\section*{Front temperature in self-heated explosive crystallisation}

An amorphous film crystallises behind a moving planar front. The front releases heat, the heat raises the front temperature, and that temperature sets the growth speed. The derivation has two parts: the front temperature at a prescribed speed, and the speeds that agree with the growth law.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The film has thickness $d$ and lies in the $x$ direction. Its temperature $T(x,t)$ is uniform over the thickness and over the width. The front is planar, spans the thickness and moves towards $+x$ with constant speed $v>0$. Amorphous material lies ahead of it, crystalline material behind.
\item Both phases have the same density, the same heat capacity per volume $c$ and the same thermal conductivity $k$, all constant. The diffusivity is $a=k/c$.
\item Crystallisation releases the heat $L>0$ per volume at the front. By Kirchhoff's law, equal heat capacities make $L$ independent of temperature.
\item The film loses the heat flux $h(T-T_0)$ per area to the substrate, with constant $h>0$, and none through its top surface. The substrate enters through this law alone. Far from the front on the amorphous side the film is at $T_0$.
\item Temperature is continuous across the front.
\item The front advances at the growth speed $u(T_i)$, where $T_i$ is the temperature at the front and $u$ is a given positive function.
\end{enumerate}

Write $\theta=T-T_0$ for the temperature rise and
\begin{equation}
\Theta=\frac{L}{c}
\label{Theta}
\end{equation}
for the rise that the released heat would cause in its own volume without conduction or loss.

\subsection*{2. Heat balance in the film}

Take a strip of length $dx$ and unit width, away from the front. It stores heat at the rate $c\,d\,\partial_t\theta\,dx$. Conduction along the film brings in $k\,d\,\partial_x^2\theta\,dx$, and the substrate takes away $h\theta\,dx$. Division by $c\,d\,dx$ gives
\begin{equation}
\partial_t\theta=a\,\partial_x^2\theta-G\theta,\qquad G=\frac{h}{c\,d}.
\label{heat}
\end{equation}
The loss rate $G$ has the unit of an inverse time: a uniformly heated film without a front cools as $e^{-Gt}$.

\subsection*{3. Heat balance at the front}

Place a thin box around the front and let it move along. Per area and time, a volume $v$ of amorphous material enters on the right and the same volume of crystal leaves on the left. At equal temperature the amorphous phase has the larger enthalpy, by $L$ per volume. The box therefore gains $Lv$.

In the limit of zero box length there is neither storage nor substrate loss inside, so conduction carries this heat out. With the flux $-k\,\partial_x\theta$ counted positive towards $+x$,
\begin{equation}
-k\,\partial_x\theta\big|_{+}+k\,\partial_x\theta\big|_{-}=Lv .
\end{equation}
The sign $+$ marks the amorphous side and $-$ the crystalline side. Division by $c$ yields
\begin{equation}
a\left(\partial_x\theta\big|_{-}-\partial_x\theta\big|_{+}\right)=\Theta v .
\label{jump}
\end{equation}

\subsection*{4. Steady profile}

A steady front carries a fixed profile: $\theta(x,t)=\theta(\xi)$ with $\xi=x-vt$. The chain rule gives $\partial_t\theta=-v\theta'$ and $\partial_x\theta=\theta'$. Equation \eqref{heat} becomes, for $\xi\neq0$,
\begin{equation}
a\theta''+v\theta'-G\theta=0 .
\label{steady}
\end{equation}
The trial form $e^{\lambda\xi}$ requires $a\lambda^2+v\lambda-G=0$, hence
\begin{equation}
\lambda_\pm=\frac{-v\pm s}{2a},\qquad s=\sqrt{v^2+4aG}.
\label{roots}
\end{equation}
Since $G>0$, $s>v$, so $\lambda_+>0$ and $\lambda_-<0$. Each half of the film has a general solution with both exponentials. For $\xi>0$ the term with $\lambda_+$ grows without bound and is dropped. For $\xi<0$ the same holds for the term with $\lambda_-$. Continuity at $\xi=0$ gives both remaining terms the same amplitude $\theta_i=T_i-T_0$:
\begin{equation}
\theta(\xi)=\begin{cases}\theta_i\,e^{\lambda_-\xi},&\xi>0,\\[2pt]\theta_i\,e^{\lambda_+\xi},&\xi<0.\end{cases}
\label{profile}
\end{equation}
The decay lengths ahead and behind are
\begin{equation}
\ell_a=\frac{2a}{s+v},\qquad \ell_b=\frac{2a}{s-v}.
\label{lengths}
\end{equation}
Because $s-v<s+v$, the warm zone behind the front is longer than the one ahead.

\subsection*{5. Front temperature}

Insert \eqref{profile} into \eqref{jump}. The slopes at the front are $\lambda_+\theta_i$ behind and $\lambda_-\theta_i$ ahead, so
\begin{equation}
a(\lambda_+-\lambda_-)\theta_i=s\,\theta_i=\Theta v .
\end{equation}
Therefore
\begin{equation}
\boxed{\,T_i=T_0+\frac{L}{c}\,\frac{v}{\sqrt{v^2+4aG}}\,}
\label{main}
\end{equation}

\paragraph{Check by total heat.} Integrate the loss over the whole profile:
\begin{equation}
G\int_{-\infty}^{\infty}\theta\,d\xi
=G\theta_i\left(\ell_a+\ell_b\right)
=G\theta_i\,\frac{4as}{s^2-v^2}=s\,\theta_i=\Theta v .
\end{equation}
The step uses $s^2-v^2=4aG$. In the steady state the substrate receives heat at the rate at which the front releases it.

\paragraph{Check by superposition.} Heat released at one instant in a plane spreads by the diffusion kernel, and the linear loss multiplies it by $e^{-G\tau}$ after a time $\tau$. Heat released a time $\tau$ ago left the front at a distance $v\tau$ behind its present position. Summation over all past times gives
\begin{equation}
\theta_i=\Theta v\int_0^\infty\frac{e^{-G\tau}\,e^{-(v\tau)^2/(4a\tau)}}{\sqrt{4\pi a\tau}}\,d\tau
=\frac{\Theta v}{\sqrt{4\pi a}}\int_0^\infty\frac{e^{-p\tau}}{\sqrt{\tau}}\,d\tau,\qquad p=\frac{v^2}{4a}+G .
\end{equation}
The last integral equals $\sqrt{\pi/p}$. With $4ap=v^2+4aG$ this is \eqref{main} again, without use of the moving-frame equation.

\subsection*{6. Reading the result}

Define the loss speed and the reduced front temperature
\begin{equation}
v_G=2\sqrt{aG},\qquad y=\frac{T_i-T_0}{\Theta}=\frac{v}{\sqrt{v^2+v_G^2}} .
\label{y}
\end{equation}
Differentiation gives $dy/dv=v_G^2/(v^2+v_G^2)^{3/2}>0$. The front temperature thus rises with speed:
\begin{itemize}
\item for $v\ll v_G$, $y\simeq v/v_G$: the rise is proportional to speed;
\item for $v=v_G$, $y=1/\sqrt2$;
\item for $v\gg v_G$, $y\simeq1-v_G^2/(2v^2)$: the rise approaches $\Theta$ from below.
\end{itemize}
Solving \eqref{y} for the speed gives
\begin{equation}
v=v_G\,\frac{y}{\sqrt{1-y^2}},\qquad 0<y<1 .
\label{inverse}
\end{equation}

\subsection*{7. Closure by the growth law}

Equation \eqref{main} holds for any prescribed speed. Premise 6 selects the speeds that sustain themselves:
\begin{equation}
v=u(T_i),\qquad T_i=T_0+\Theta\,\frac{v}{\sqrt{v^2+v_G^2}} .
\label{closure}
\end{equation}
To count the solutions, take an Arrhenius law between $T_0$ and $T_0+\Theta$ as a further premise:
\begin{equation}
u(T)=u_r\exp\left[-\frac{E}{k_B}\left(\frac1T-\frac1{T_r}\right)\right],\qquad E>0 .
\label{arr}
\end{equation}
Here $u_r$ is the growth speed at the reference temperature $T_r$. Introduce
\begin{equation}
\epsilon=\frac{E}{k_B\Theta},\quad \tau_0=\frac{T_0}{\Theta},\quad \tau_r=\frac{T_r}{\Theta},\quad w=\frac{v_G}{u_r}.
\end{equation}
Equating \eqref{inverse} and \eqref{arr} at $T_i=\Theta(\tau_0+y)$ leaves one equation for $y$:
\begin{equation}
\phi(y)=w,\qquad \phi(y)=\frac{\sqrt{1-y^2}}{y}\exp\left[\epsilon\left(\frac1{\tau_r}-\frac1{\tau_0+y}\right)\right].
\label{phi}
\end{equation}
The loss enters through $w$ alone, so the solutions for all loss rates can be read from one function.

\subsection*{8. Number of steady speeds}

The function $\phi$ tends to $+\infty$ for $y\to0^+$ and to $0$ for $y\to1^-$. It is continuous between, so at least one solution exists for each $w>0$. Its logarithmic derivative is
\begin{equation}
\frac{d\ln\phi}{dy}=\frac{\epsilon}{(\tau_0+y)^2}-\frac1{y(1-y^2)}
=\frac{g(y)}{(\tau_0+y)^2\,y(1-y^2)},
\label{dlog}
\end{equation}
\begin{equation}
g(y)=\epsilon\,y(1-y^2)-(\tau_0+y)^2 .
\label{g}
\end{equation}
The denominator is positive, so $g$ decides the sign. At the ends $g(0)=-\tau_0^2<0$ and $g(1)=-(\tau_0+1)^2<0$. In between, $g''=-6\epsilon y-2<0$: $g$ is strictly concave and has at most two zeros. Two cases follow.

\emph{Case A: $g\le0$ throughout.} By strict concavity $g$ vanishes at one point at most, and $\phi$ falls strictly. There is one steady speed for each loss rate.

\emph{Case B: $g>0$ somewhere.} Then $g$ has two zeros $y_1<y_2$. The function $\phi$ falls up to $y_1$, rises up to $y_2$ and falls again. Hence
\begin{itemize}
\item for $\phi(y_1)<w<\phi(y_2)$ there are three steady speeds, one in each interval: slow ($y<y_1$), middle ($y_1<y<y_2$) and fast ($y>y_2$);
\item for $w>\phi(y_2)$ the slow one remains;
\item for $w<\phi(y_1)$ the fast one remains;
\item at $w=\phi(y_1)$ or $w=\phi(y_2)$ two of the three coincide.
\end{itemize}
The fast solution is the self-heated, explosive front. The count concerns steady planar fronts under the stated premises; it makes no statement about their stability in time.

\subsection*{9. Largest loss and smallest thickness}

In case B a fast front with $y>y_2$ requires $w<\phi(y_2)$. With $w=2\sqrt{aG}/u_r$ this reads
\begin{equation}
G<G_{\max}=\frac{u_r^2\,\phi(y_2)^2}{4a}.
\label{Gmax}
\end{equation}
Since $G=h/(cd)$, at fixed $h$ this is a lower bound on the film thickness:
\begin{equation}
d>d_{\min}=\frac{h}{c\,G_{\max}}=\frac{4ah}{c\,u_r^2\,\phi(y_2)^2}.
\label{dmin}
\end{equation}

\paragraph{Approach to the threshold.} Strict concavity and the second zero give $g'(y_2)<0$. Differentiating \eqref{dlog} at $y_2$, where $g=0$, shows that $\phi$ has a quadratic maximum:
\begin{equation}
\ln\phi(y)\simeq\ln\phi(y_2)-\frac K2(y-y_2)^2,\qquad
K=\frac{-g'(y_2)}{(\tau_0+y_2)^2\,y_2(1-y_2^2)}>0 .
\end{equation}
Set $\phi(y)=w$ and use $\ln[\phi(y_2)/w]=\frac12\ln(G_{\max}/G)$. To leading order
\begin{equation}
y-y_2=\pm\sqrt{\frac{\ln(G_{\max}/G)}{K}} .
\label{sqrt}
\end{equation}
The upper sign is the fast front, the lower sign the middle one. They merge at $G_{\max}$ at the finite speed
\begin{equation}
v_*=u(T_0+y_2\Theta).
\end{equation}
The fast branch therefore ends at a nonzero speed.

\subsection*{10. Response of the speed to the loss}

Change $G$ slightly along one branch. From \eqref{phi}, $d\ln\phi=d\ln w=\frac12\,d\ln G$. From \eqref{arr}, $d\ln v=\epsilon\,dy/(\tau_0+y)^2$. Eliminate $dy$ with \eqref{dlog} and define $m$:
\begin{equation}
\frac{d\ln v}{d\ln G}=\frac{m}{2(m-1)},\qquad m=\frac{\epsilon\,y(1-y^2)}{(\tau_0+y)^2}.
\label{slope}
\end{equation}
By \eqref{g}, $m<1$ is the same as $g<0$. On the fast branch $g<0$, so more loss lowers the speed. For $y\to y_2$ from above, $m\to1$ from below and the slope tends to $-\infty$, in agreement with the square root in \eqref{sqrt}.

\subsection*{11. Numerical illustration: antimony film on polymer}

Take a model of an amorphous antimony film, 500 nm thick, on a polymer substrate at $T_0=$ 300 K. The material parameters are assumed, so the results belong to the model:
\begin{itemize}
\item assumed heat of crystallisation $L=$ 500 J/cm$^3$ and assumed heat capacity $c=$ 1.4 J/(cm$^3$\,K);
\item assumed diffusivity $a=$ 0.05 cm$^2$/s;
\item assumed loss coefficient to the polymer $h=$ 10 W/(cm$^2$\,K);
\item assumed growth law \eqref{arr} with $E=$ 1 eV and $u_r=$ 2 m/s at $T_r=$ 600 K.
\end{itemize}

\emph{Scales.} Equation \eqref{Theta} gives $\Theta=$ 357 K, the upper bound on the temperature rise. Equation \eqref{heat} gives $G=$ 143 ms$^{-1}$, and the loss speed is $v_G=$ 1.69 m/s. The reduced loss is $w=$ 0.845.

\emph{Count.} The zeros of \eqref{g} are $y_1=$ 0.0229 and $y_2=$ 0.947, so case B applies. At the upper zero $\phi(y_2)=$ 1.08. The value of $w$ lies between $\phi(y_1)$ and $\phi(y_2)$, and there are three steady fronts:

\begin{center}
\begin{tabular}{lll}
front & $T_i-T_0$ & $v$\\ \hline
slow & 1.68 $\mu$K & 7.97 nm/s\\
middle & 314 K & 3.13 m/s\\
fast & 351 K & 9.15 m/s
\end{tabular}
\end{center}

\emph{Fast front.} Its temperature is $T_i=$ 651 K. Inserting its speed into \eqref{main} returns this temperature, and inserting the temperature into \eqref{arr} returns the speed. By \eqref{lengths} the warm zone extends $\ell_a=$ 0.542 $\mu$m ahead and $\ell_b=$ 64.6 $\mu$m behind. The slope \eqref{slope} is −0.232.

\emph{Threshold.} The fast branch ends at $G_{\max}=$ 233 ms$^{-1}$, where the speed is $v_*=$ 6.35 m/s. At the same $h$ this corresponds to $d_{\min}=$ 306 nm. The model film is thicker than this bound, so equations \eqref{closure} have the fast steady solution; for a film thinner than $d_{\min}$ they have the slow one alone.

The growth law \eqref{arr} is set against the heat balance \eqref{inverse}, both as speed over front temperature, for film thicknesses of 500 nm, $d_{\min}$ and 200 nm, with $h$ and all other parameters of the model held fixed. Each common point is a steady front: the thickest film has the middle and the fast one, at $d_{\min}$ the two merge where the curves touch, and for the thinnest film the curves stay apart. The slow fronts lie close to $T_0$, outside the temperature range shown.

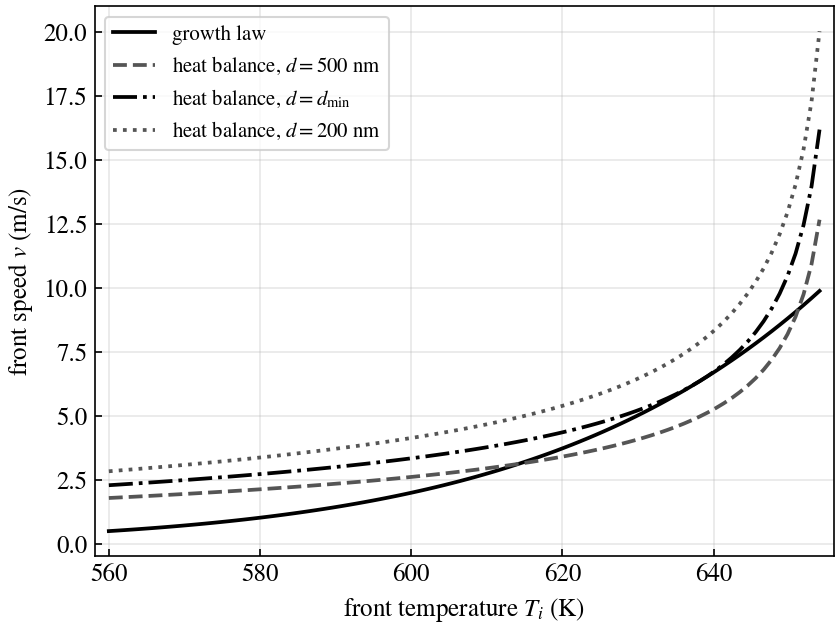

